# Appendix: Inverse-linear convergence of the electron–electron contact density

**Conventions.** Hartree atomic units are used. Two electrons move about a fixed nucleus of charge $Z$ with the nonrelativistic Hamiltonian

$$H=H_0+\frac1u,\qquad H_0=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}.$$

Here $u=r_{12}$ is the distance between the electrons, $u^2=r_1^2+r_2^2-2r_1r_2x$, and $x$ is the cosine of the angle between $\mathbf r_1$ and $\mathbf r_2$. The spatial function $\Psi(r_1,r_2,u)$ of a singlet S state is real, normalized and symmetric in $r_1$ and $r_2$. Its value at coalescence is $\varphi(r)=\Psi(r,r,0)$, and the contact density is

$$D=\langle\delta(\mathbf r_1-\mathbf r_2)\rangle=\int\varphi(r)^2\,d^3r .$$

The partial-wave expansion $\Psi=\sum_l\psi_l(r_1,r_2)P_l(x)$ in Legendre polynomials is cut off after $l=L$, and the cut is labelled by the number of angular momenta retained, $X=L+1$:

$$\Psi_X=\Pi_X\Psi=\sum_{l=0}^{L}\psi_lP_l(x),\qquad D_X=\frac{\int\Psi_X(r,r,0)^2\,d^3r}{\langle\Psi_X|\Psi_X\rangle}.$$

By the addition theorem of spherical harmonics, $P_l(x)$ is an eigenfunction of the squared angular momentum $\hat{\mathbf l}_1^2$ of electron 1 with eigenvalue $l(l+1)$. Thus $\Pi_X$ projects onto the S functions that can be built from a radially complete set of orbitals with $l\le L$. Order symbols refer to $X\to\infty$, or $l\to\infty$, at fixed $Z$.

## Problem 1. The Legendre series of the distance

Expand $u$ in the $P_l(x)$, and specialize the result to two electrons on the same sphere, $r_1=r_2=r$.

**Solution.** Let $r_>$ and $r_<$ be the larger and the smaller radius, and let $t=r_</r_>$. For $t<1$ the generating function of the Legendre polynomials gives $1/u=r_>^{-1}\sum_l t^lP_l(x)$. Multiplication by $u^2$ yields

$$u=r_>\,(1+t^2-2tx)\sum_{l=0}^\infty t^lP_l(x).$$

The factor $x$ is removed with the recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$. The coefficient of $r_>P_l$ is then

$$f_l(t)=t^l+t^{l+2}-2t\left[\frac{l\,t^{l-1}}{2l-1}+\frac{(l+1)\,t^{l+1}}{2l+3}\right].$$

Collecting equal powers of $t$ gives

$$u=r_>\sum_{l=0}^\infty f_l(t)P_l(x),\qquad f_l(t)=\frac{t^{l+2}}{2l+3}-\frac{t^l}{2l-1}.\tag{1}$$

Each coefficient is an integral of $uP_l$ over $x$ and is therefore continuous in $t$, so the formula extends to $t=1$:

$$f_l(1)=\frac1{2l+3}-\frac1{2l-1}=-\frac{4}{(2l-1)(2l+3)}.\tag{2}$$

These coefficients fall as $l^{-2}$ and $|P_l|\le1$. The series on the sphere therefore converges uniformly in $x$, including at the coalescence point $x=1$.

## Problem 2. The truncated series at coalescence

Evaluate the series of Problem 1, cut off after $l=L$, at $r_1=r_2=r$ and $x=1$.

**Solution.** Since $P_l(1)=1$, the value is $r$ times the sum of the coefficients (2). The denominators of the positive fractions are the odd numbers from $3$ to $2L+3$, and those of the subtracted ones are the odd numbers from $-1$ to $2L-1$. The sum telescopes, and the two fractions with denominators $-1$ and $1$ cancel each other. What remains is

$$(\Pi_Xu)_{\text{coalescence}}=r\,s_X,\qquad s_X=\frac1{2L+1}+\frac1{2L+3}.\tag{3}$$

In terms of $X=L+1$,

$$s_X=\frac{4X}{4X^2-1}=\frac1X+\frac1{X(4X^2-1)}.\tag{4}$$

The distance itself vanishes at coalescence, whereas its truncated series has the positive value $r/X+O(X^{-3})$. The first power arises because all omitted terms have the same sign at $x=1$, so that a tail of terms of order $l^{-2}$ adds up to order $X^{-1}$.

## Problem 3. A general function on the sphere

Let $g(u)$ be four times continuously differentiable on $0\le u\le2r$, with $u=r\sqrt{2-2x}$. Let $T_X[g]$ be the value at $x=1$ of its Legendre series cut off after $l=L$. Show that the term of order $1/X$ in $T_X[g]-g(0)$ is fixed by the slope $g'(0)$, and bound the remainder for $X\ge2$.

**Solution.** Summing the identity $(2l+1)P_l=P'_{l+1}-P'_{l-1}$, with $P_{-1}=0$, from $l=0$ to $L$ gives

$$T_X[g]=\sum_{l=0}^L\frac{2l+1}2\int_{-1}^1gP_l\,dx=\frac12\int_{-1}^1g\,\frac{d}{dx}(P_L+P_{L+1})\,dx .$$

At the ends of the interval, $P_L(1)+P_{L+1}(1)=2$ and $P_L(-1)+P_{L+1}(-1)=0$. Integration by parts and a change of variable from $x$ to $u$ therefore give

$$T_X[g]-g(0)=\frac12\int_0^{2r}g'(u)\,\big[P_L(x)+P_{L+1}(x)\big]\,du .\tag{5}$$

Now write $g(u)=g(0)+g'(0)u+h(u)$. The constant is unchanged by the truncation, and the linear term contributes $g'(0)\,r\,s_X$ by Eq. (3). The rest has $h(0)=h'(0)=0$, so the function

$$q(u)=\frac{h'(u)}u=\int_0^1h''(uy)\,dy$$

is twice continuously differentiable. With $|dx|=u\,du/r^2$, Eq. (5) gives the contribution of $h$ as

$$\rho_X=\frac{r^2}2\int_{-1}^1q\,(P_L+P_{L+1})\,dx .$$

To bound it, use the Legendre operator $\Lambda=-\frac d{dx}(1-x^2)\frac d{dx}$, for which $\Lambda P_l=l(l+1)P_l$. From $d/dx=-(r^2/u)\,d/du$ and $1-x^2=(u^2/r^2)(1-u^2/4r^2)$ it follows that

$$\Lambda q=-\frac{r^2}{u}\,\frac{dp}{du},\qquad p(u)=u\left(1-\frac{u^2}{4r^2}\right)q'(u).$$

Both $p$ and $1-x^2$ vanish at the two ends of the interval, so $\Lambda$ can be moved from $P_l$ to $q$ without boundary terms. With $|P_l|\le1$ this gives, for $l\ge1$,

$$\left|\int_{-1}^1qP_l\,dx\right|=\frac1{l(l+1)}\left|\int_{-1}^1(\Lambda q)P_l\,dx\right|\le\frac1{l(l+1)}\int_0^{2r}|p'(u)|\,du .$$

The mean of $1/[l(l+1)]$ over $l=L$ and $l=L+1$ is $1/[L(L+2)]=1/(X^2-1)$. Hence

$$T_X[g]=g(0)+g'(0)\,r\,s_X+\rho_X,\qquad|\rho_X|\le\frac{B(r)}{X^2-1},\tag{6}$$

where $B(r)=r^2\int_0^{2r}|p'(u)|\,du$ does not depend on $X$.

## Problem 4. The error of the contact density

Find the leading term of $D_X-D$ under the following premises.

1. The function obeys Kato's cusp condition for a singlet, $\partial\Psi/\partial u=\tfrac12\Psi$ at $u=0$ and $r_1=r_2=r>0$. This is the condition under which the kinetic term $-(2/u)\,\partial\Psi/\partial u$ cancels the singularity of $\Psi/u$.
2. For each $r>0$, the function $g(u)=\Psi(r,r,u)$ has the smoothness required in Problem 3.
3. The functions $\varphi$, $r\varphi$ and $B$ are square-integrable over space, $D>0$, and $\langle\hat{\mathbf l}_1^2\rangle$ is finite.

**Solution.** The projector $\Pi_X$ acts on the angle at fixed radii, so $\Psi_X(r,r,0)=T_X[g]$. Here $g(0)=\varphi$, and the cusp condition gives $g'(0)=\varphi/2$. Equation (6) becomes

$$\Psi_X(r,r,0)=\varphi(r)\left(1+\tfrac12r\,s_X\right)+\rho_X(r).\tag{7}$$

Squaring and integrating over space gives

$$\int\Psi_X(r,r,0)^2d^3r=D+s_X\!\int\varphi^2r\,d^3r+\frac{s_X^2}4\!\int\varphi^2r^2d^3r+\int\rho_X\big[\varphi\,(2+r\,s_X)+\rho_X\big]d^3r .$$

In the second term, the doubling of the cross product has cancelled the factor $\tfrac12$ of the cusp. The third term is $O(X^{-2})$ by Eq. (4). The last term is $O(X^{-2})$ by the bound in Eq. (6) and the Cauchy–Schwarz inequality.

It remains to treat the norm. The partial waves are mutually orthogonal, and each omitted one has $l(l+1)\ge X(X+1)$. Their combined weight therefore satisfies

$$0\le1-\langle\Psi_X|\Psi_X\rangle\le\frac{\langle\hat{\mathbf l}_1^2\rangle}{X(X+1)},$$

so renormalization also enters at $O(X^{-2})$. With $s_X=1/X+O(X^{-3})$ the result is

$$\boxed{\,D_X-D=\frac{C}{L+1}+O(X^{-2}),\qquad C=\int\Psi(r,r,0)^2\,r\,d^3r\,}\tag{8}$$

Because $C>0$, the truncated function gives too large a contact density for all sufficiently large $L$. The leading relative error is $\bar r/X$, where $\bar r=C/D$ is the mean distance from the nucleus, in bohr, weighted with the coalescence density $\varphi^2$.

## Problem 5. The coefficient at leading order in $1/Z$

Treat the repulsion in the ground state as a perturbation, $H=H_0+\lambda/u$, with $\lambda=1$ at the end. Show that, to first order, the variational solution in the space $l\le L$ coincides with the projected function $\Psi_X$. Then evaluate $C$, assuming that the first-order function meets the smoothness and integrability premises of Problem 4.

**Solution.** Measuring lengths in units of $1/Z$ shows that $H/Z^2$ depends on $\lambda$ and $Z$ through the ratio $\lambda/Z$. A density scales as an inverse volume, so the term of order $\lambda^n$ in $D$ is proportional to $Z^{3-n}$. The unperturbed state and its coalescence amplitude are

$$\Psi^{(0)}=\frac{Z^3}\pi e^{-Z(r_1+r_2)},\qquad\varphi^{(0)}=\frac{Z^3}{\pi}e^{-2Zr},$$

and its energy is $\varepsilon_0=-Z^2$. This state is a pure $l=0$ wave, so for every $X$ the zeroth-order contact density is

$$D^{(0)}=\frac{Z^6}{\pi^2}\,4\pi\int_0^\infty r^2e^{-4Zr}dr=\frac{Z^3}{8\pi}.\tag{9}$$

The first-order function, taken orthogonal to $\Psi^{(0)}$, solves

$$(H_0-\varepsilon_0)\Psi^{(1)}=\left(\varepsilon_1-\frac1u\right)\Psi^{(0)},\qquad\varepsilon_1=\langle\Psi^{(0)}|u^{-1}|\Psi^{(0)}\rangle .$$

The variational solution is the lowest eigenfunction of $\Pi_XH\Pi_X$ in the truncated space. Since $\Pi_X\Psi^{(0)}=\Psi^{(0)}$, it has the same $\varepsilon_1$, and its first-order part $\chi$ solves the same equation with $\Pi_X$ applied to the right-hand side. The operator $H_0$ commutes with $\hat{\mathbf l}_1^2$ and hence with $\Pi_X$, so $\Pi_X\Psi^{(1)}$ is a solution. The level $\varepsilon_0$ is nondegenerate, which makes the solution orthogonal to $\Psi^{(0)}$ unique. Thus $\chi=\Pi_X\Psi^{(1)}$, and the orthogonality also leaves the norm unchanged at first order.

With the coupling $\lambda$, the cusp condition reads $\partial\Psi/\partial u=\tfrac12\lambda\Psi$. Its first-order part is $\partial\Psi^{(1)}/\partial u=\tfrac12\varphi^{(0)}$ at coalescence. By Eq. (6), $\chi$ exceeds $\Psi^{(1)}$ there by $\tfrac12r\,s_X\varphi^{(0)}+\rho_X$. Multiplying by $2\varphi^{(0)}$ and integrating gives the first-order error of the contact density,

$$D^{(1)}_X-D^{(1)}=\frac1X\,\frac{Z^6}{\pi^2}\,4\pi\int_0^\infty r^3e^{-4Zr}dr+O(X^{-2}).$$

The radial integral equals $6/(4Z)^4$, so that

$$\boxed{\,D^{(1)}_X-D^{(1)}=\frac{3Z^2}{32\pi\,(L+1)}+O(X^{-2})\,}\tag{10}$$

At this order in $1/Z$ the result holds for the projected and the variational function alike. Division by Eq. (9) gives the leading relative error $3/(4ZX)$, corresponding to $\bar r=3/(4Z)$.

## Problem 6. The two-point extrapolation rule

Let $E$ be a fixed multiple of $D$, so that by Eq. (8) its truncated values are $E_X=E+A/X+R_X$ with $R_X=O(X^{-2})$.

(a) Eliminate $A$ between two successive truncations and find the error of the resulting estimate.

(b) Determine the effect of replacing the label $X$ in the rule by $X+a$.

(c) Find how much of the term $A/X$ survives a rule designed to remove an error proportional to $X^{-3}$.

**Solution.** (a) Multiplication by the label makes the unknown coefficient an additive constant: $XE_X=XE+A+XR_X$. Subtracting the same relation for $X-1$ removes $A$ and leaves $E$ with unit weight. The estimate is, for $X\ge2$,

$$\boxed{\,\bar E_X=X\,E_X-(X-1)\,E_{X-1}\,}\tag{11}$$

and its error is

$$\bar E_X-E=XR_X-(X-1)R_{X-1}.$$

To obtain the order of this difference, assume in addition that the remainder has the expansion $R_X=A_2/X^2+A_3/X^3+O(X^{-4})$. The term in $A_2$ contributes $A_2[1/X-1/(X-1)]$, and the others contribute $O(X^{-3})$. Therefore

$$\bar E_X-E=-\frac{A_2}{X(X-1)}+O(X^{-3}).\tag{12}$$

Under this premise the rule raises the order of convergence from $X^{-1}$ to $X^{-2}$.

(b) The shifted rule gives $\bar E_X+a(E_X-E_{X-1})$. Apply it to the cusp contribution, which is proportional to $s_X$. Equation (4) gives $Xs_X=1+1/(4X^2-1)$, and Eq. (2) gives $s_X-s_{X-1}=-4/[(2X-3)(2X+1)]$. Together they yield

$$(X+a)s_X-(X+a-1)s_{X-1}=-\frac{4\,[1+a(2X-1)]}{(2X-3)(2X-1)(2X+1)}.\tag{13}$$

This residue is of order $X^{-3}$ for $a=0$ and of order $X^{-2}$ for any other fixed $a$. The label $X=L+1$ is thus the one that removes the term linear in $s_X$ through second order.

(c) The combination that removes a term proportional to $X^{-3}$ is

$$\frac{X^3E_X-(X-1)^3E_{X-1}}{X^3-(X-1)^3}.$$

It turns $A/X$ into $A(2X-1)/(3X^2-3X+1)$, whose ratio to $A/X$ approaches $2/3$. Two thirds of the leading error survive at large $X$, and the convergence remains inverse-linear.

## Problem 7. A model function with the correct cusp

Assume the model ground state

$$\Psi=N^{-1/2}\,\frac{Z^3}\pi\,e^{-Z(r_1+r_2)}\left(1+\frac u2\right),$$

with the orbital exponent held at the nuclear charge. Find $N$, $D$, $C$ and the projected values $D_X$, and verify the expansion assumed in Problem 6.

**Solution.** The function obeys the cusp condition. On the sphere it is linear in $u$, so $\rho_X=0$. Let $\langle\cdots\rangle_0$ denote an average over $(\Psi^{(0)})^2$. For a symmetric function $G$ of the two radii,

$$\langle G\rangle_0=32Z^6\int_0^1dt\,t^2\int_0^\infty dr_>\,r_>^5\,e^{-2Zr_>(1+t)}\,G .$$

The angular average of $u$ is its $l=0$ term $r_>(1+t^2/3)$, and that of $u^2$ is $r_1^2+r_2^2$. Hence

$$\langle u\rangle_0=\frac{6!}{4Z}\int_0^1\frac{t^2(1+t^2/3)}{(1+t)^7}\,dt=\frac{35}{16Z},\qquad\langle u^2\rangle_0=\frac6{Z^2}.$$

The normalization constant is $N=1+\langle u\rangle_0+\tfrac14\langle u^2\rangle_0$. Since $\varphi=N^{-1/2}\varphi^{(0)}$, the integrals of Problem 5 give

$$N=1+\frac{35}{16Z}+\frac3{2Z^2},\qquad D=\frac{Z^3}{8\pi N},\qquad C=\frac{3Z^2}{32\pi N}.\tag{14}$$

Truncation leaves the first two terms of $N$ unchanged, because they involve the $l=0$ wave alone. In the third term, the angular average of $P_l^2$ is $1/(2l+1)$, and Eq. (1) gives $\langle\Psi_X|\Psi_X\rangle=N_X/N$ with

$$N_X=1+\frac{35}{16Z}+\frac14\sum_{l=0}^Lw_l,\qquad w_l=\frac{7!}{8(2l+1)Z^2}\int_0^1\frac{t^2f_l(t)^2}{(1+t)^8}\,dt .\tag{15}$$

With the weight $e^{-4Zr}d^3r$, the mean of $r$ is $3/(4Z)$ and the mean of $r^2$ is $3/(4Z^2)$. Squaring Eq. (7) and integrating therefore gives

$$D_X=\frac{Z^3}{8\pi N_X}\left[1+\frac{3s_X}{4Z}+\frac{3s_X^2}{16Z^2}\right].\tag{16}$$

For the behaviour of $N_X$ at large $X$, write Eq. (1) for $l\ge1$ as

$$-f_l(t)=t^l\left[\frac{1-t^2}{2l+3}+\frac4{(2l-1)(2l+3)}\right].$$

Since $\int_0^1t^{2l}(1-t)^k\,dt=O(l^{-k-1})$, each of the three terms of $f_l^2$ integrates to $O(l^{-5})$. It follows that $w_l=O(l^{-6})$ and $N-N_X=O(X^{-5})$. Inserting Eq. (4) into Eq. (16) then gives

$$\frac{D_X}D=1+\frac3{4ZX}+\frac3{16Z^2X^2}+\frac3{16ZX^3}+O(X^{-4}).\tag{17}$$

The second term reproduces Eq. (8) with the $C$ of Eq. (14), and the remainder has the form assumed for Eq. (12).

## Problem 8. The two-electron Darwin term of Li⁺

The two-electron Darwin operator is the part of $(\alpha^2/8)(\nabla_1^2+\nabla_2^2)V$ that comes from the repulsion $V=1/u$, where $\alpha$ is the fine-structure constant. Take Li⁺, with $Z$ = 3.

(a) Find the truncation error of the expectation value of this operator at leading order in $1/Z$.

(b) For the model function of Problem 7, tabulate the truncated and extrapolated values up to $L=5$.

(c) Find the smallest $L$ at which the model's relative error falls below 0.01 in magnitude, with and without extrapolation.

**Solution.** (a) Each Laplacian acting on $1/u$ gives $-4\pi\delta(\mathbf r_1-\mathbf r_2)$. The Darwin energy and its truncated values are therefore

$$E=-\pi\alpha^2D,\qquad E_X=-\pi\alpha^2D_X .$$

Equations (9) and (10) give the leading terms in $1/Z$ and $1/X$,

$$E^{(0)}=-\frac{\alpha^2Z^3}8,\qquad E_X-E\simeq-\frac{3\alpha^2Z^2}{32\,(L+1)}.\tag{18}$$

For Li⁺, converted from hartree, $E^{(0)}$ is −4.89 meV and the coefficient of $1/(L+1)$ is −1.22 meV. The excess contact density makes the truncated Darwin energy too negative, by the fraction $1/(4X)$ of $E^{(0)}$ at this order.

(b) For the model, Eq. (14) gives $N$ = 1.896, $D$ = 0.5667 and $C$ = 0.1417 in atomic units. The model's Darwin energy is $E$ = −2.580 meV, and its error coefficient $A=-\pi\alpha^2C$ is −0.645 meV. Both are the values of part (a) divided by $N$, so the ratio $A/E$ is again $1/4$. Equations (15), (16) and (11) give the following model values.

| $L$ | $X$ | $D_X$ (a.u.) | $E_X$ (meV) | $E_X/E-1$ (%) | $\bar E_X$ (meV) | $\bar E_X/E-1$ (%) |
|---|---|---|---|---|---|---|
| 0 | 1 | 0.7808 | −3.555 | 37.8 | – | – |
| 1 | 2 | 0.6457 | −2.939 | 13.9 | −2.324 | −9.91 |
| 2 | 3 | 0.6166 | −2.807 | 8.82 | −2.543 | −1.43 |
| 3 | 4 | 0.6034 | −2.747 | 6.48 | −2.566 | −0.519 |
| 4 | 5 | 0.5958 | −2.712 | 5.14 | −2.573 | −0.258 |
| 5 | 6 | 0.5908 | −2.689 | 4.25 | −2.576 | −0.151 |

At $L=5$ the error $E_X-E$ is 1.021 times the asymptotic term $A/X$. Every truncated value in the table lies below $E$ and every extrapolated value lies above it. The latter sign is that of Eq. (12), since Eq. (17) gives $A_2/E=3/(16Z^2)>0$. At $L=5$, the rule (11) reduces the magnitude of the error by a factor of 28, whereas the inverse-cubic rule of Problem 6(c) leaves a relative error of 3.04 %.

(c) The relative error $D_X/D-1$ decreases monotonically, because $s_X$ decreases and $N_X$ increases with $X$. For $X\ge6$ the inequalities $N_6\le N_X\le N$ bracket Eq. (16) from both sides. Both brackets first fall below the tolerance 0.01 at $X$ = 26, so the unextrapolated Darwin energy of the Li⁺ model requires partial waves up to $L$ = 25. With the rule (11), the table shows that the same tolerance is first met at $L=3$, where $\bar E_4=4E_4-3E_3$ is −2.566 meV against the model's limit of −2.580 meV.

The magnitude of the relative error of the model's Darwin energy is plotted against $X$ for $Z$ = 3, with points from the table and curves from Eq. (16) with $N_X$ replaced by its limit $N$. The truncated error falls nearly as $1/X$ and needs $X$ = 26 to pass below the tolerance of 1 %, and the inverse-cubic rule only lowers it to about two thirds of its value. The rule (11) steepens the decline and meets the tolerance already at $X=4$.

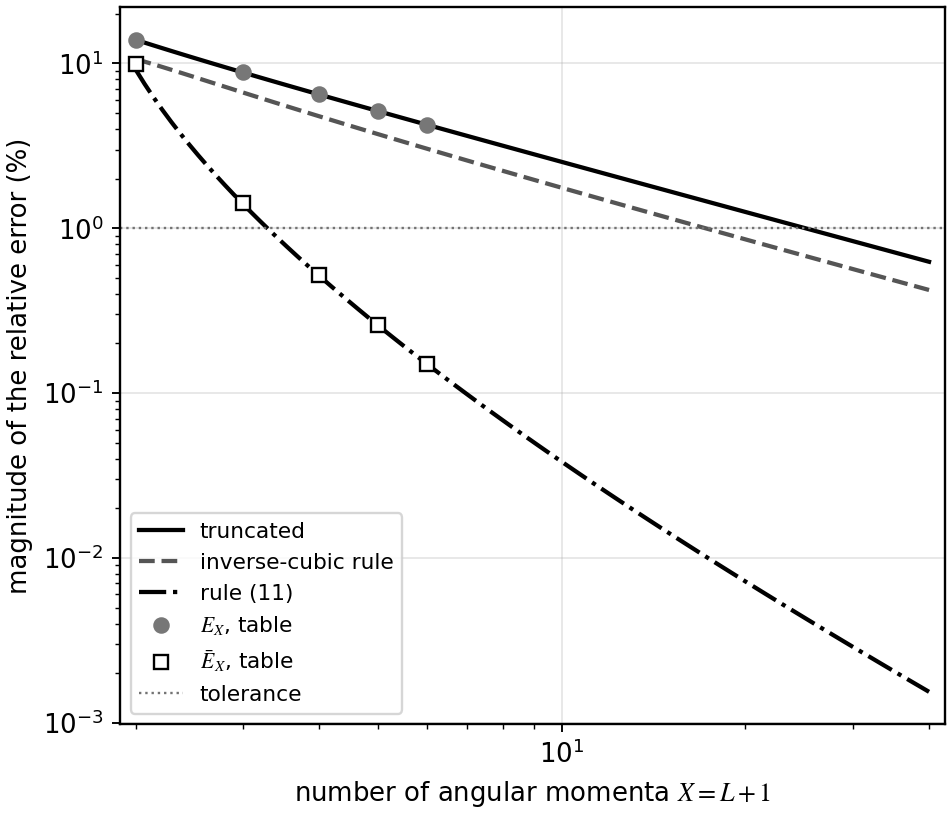

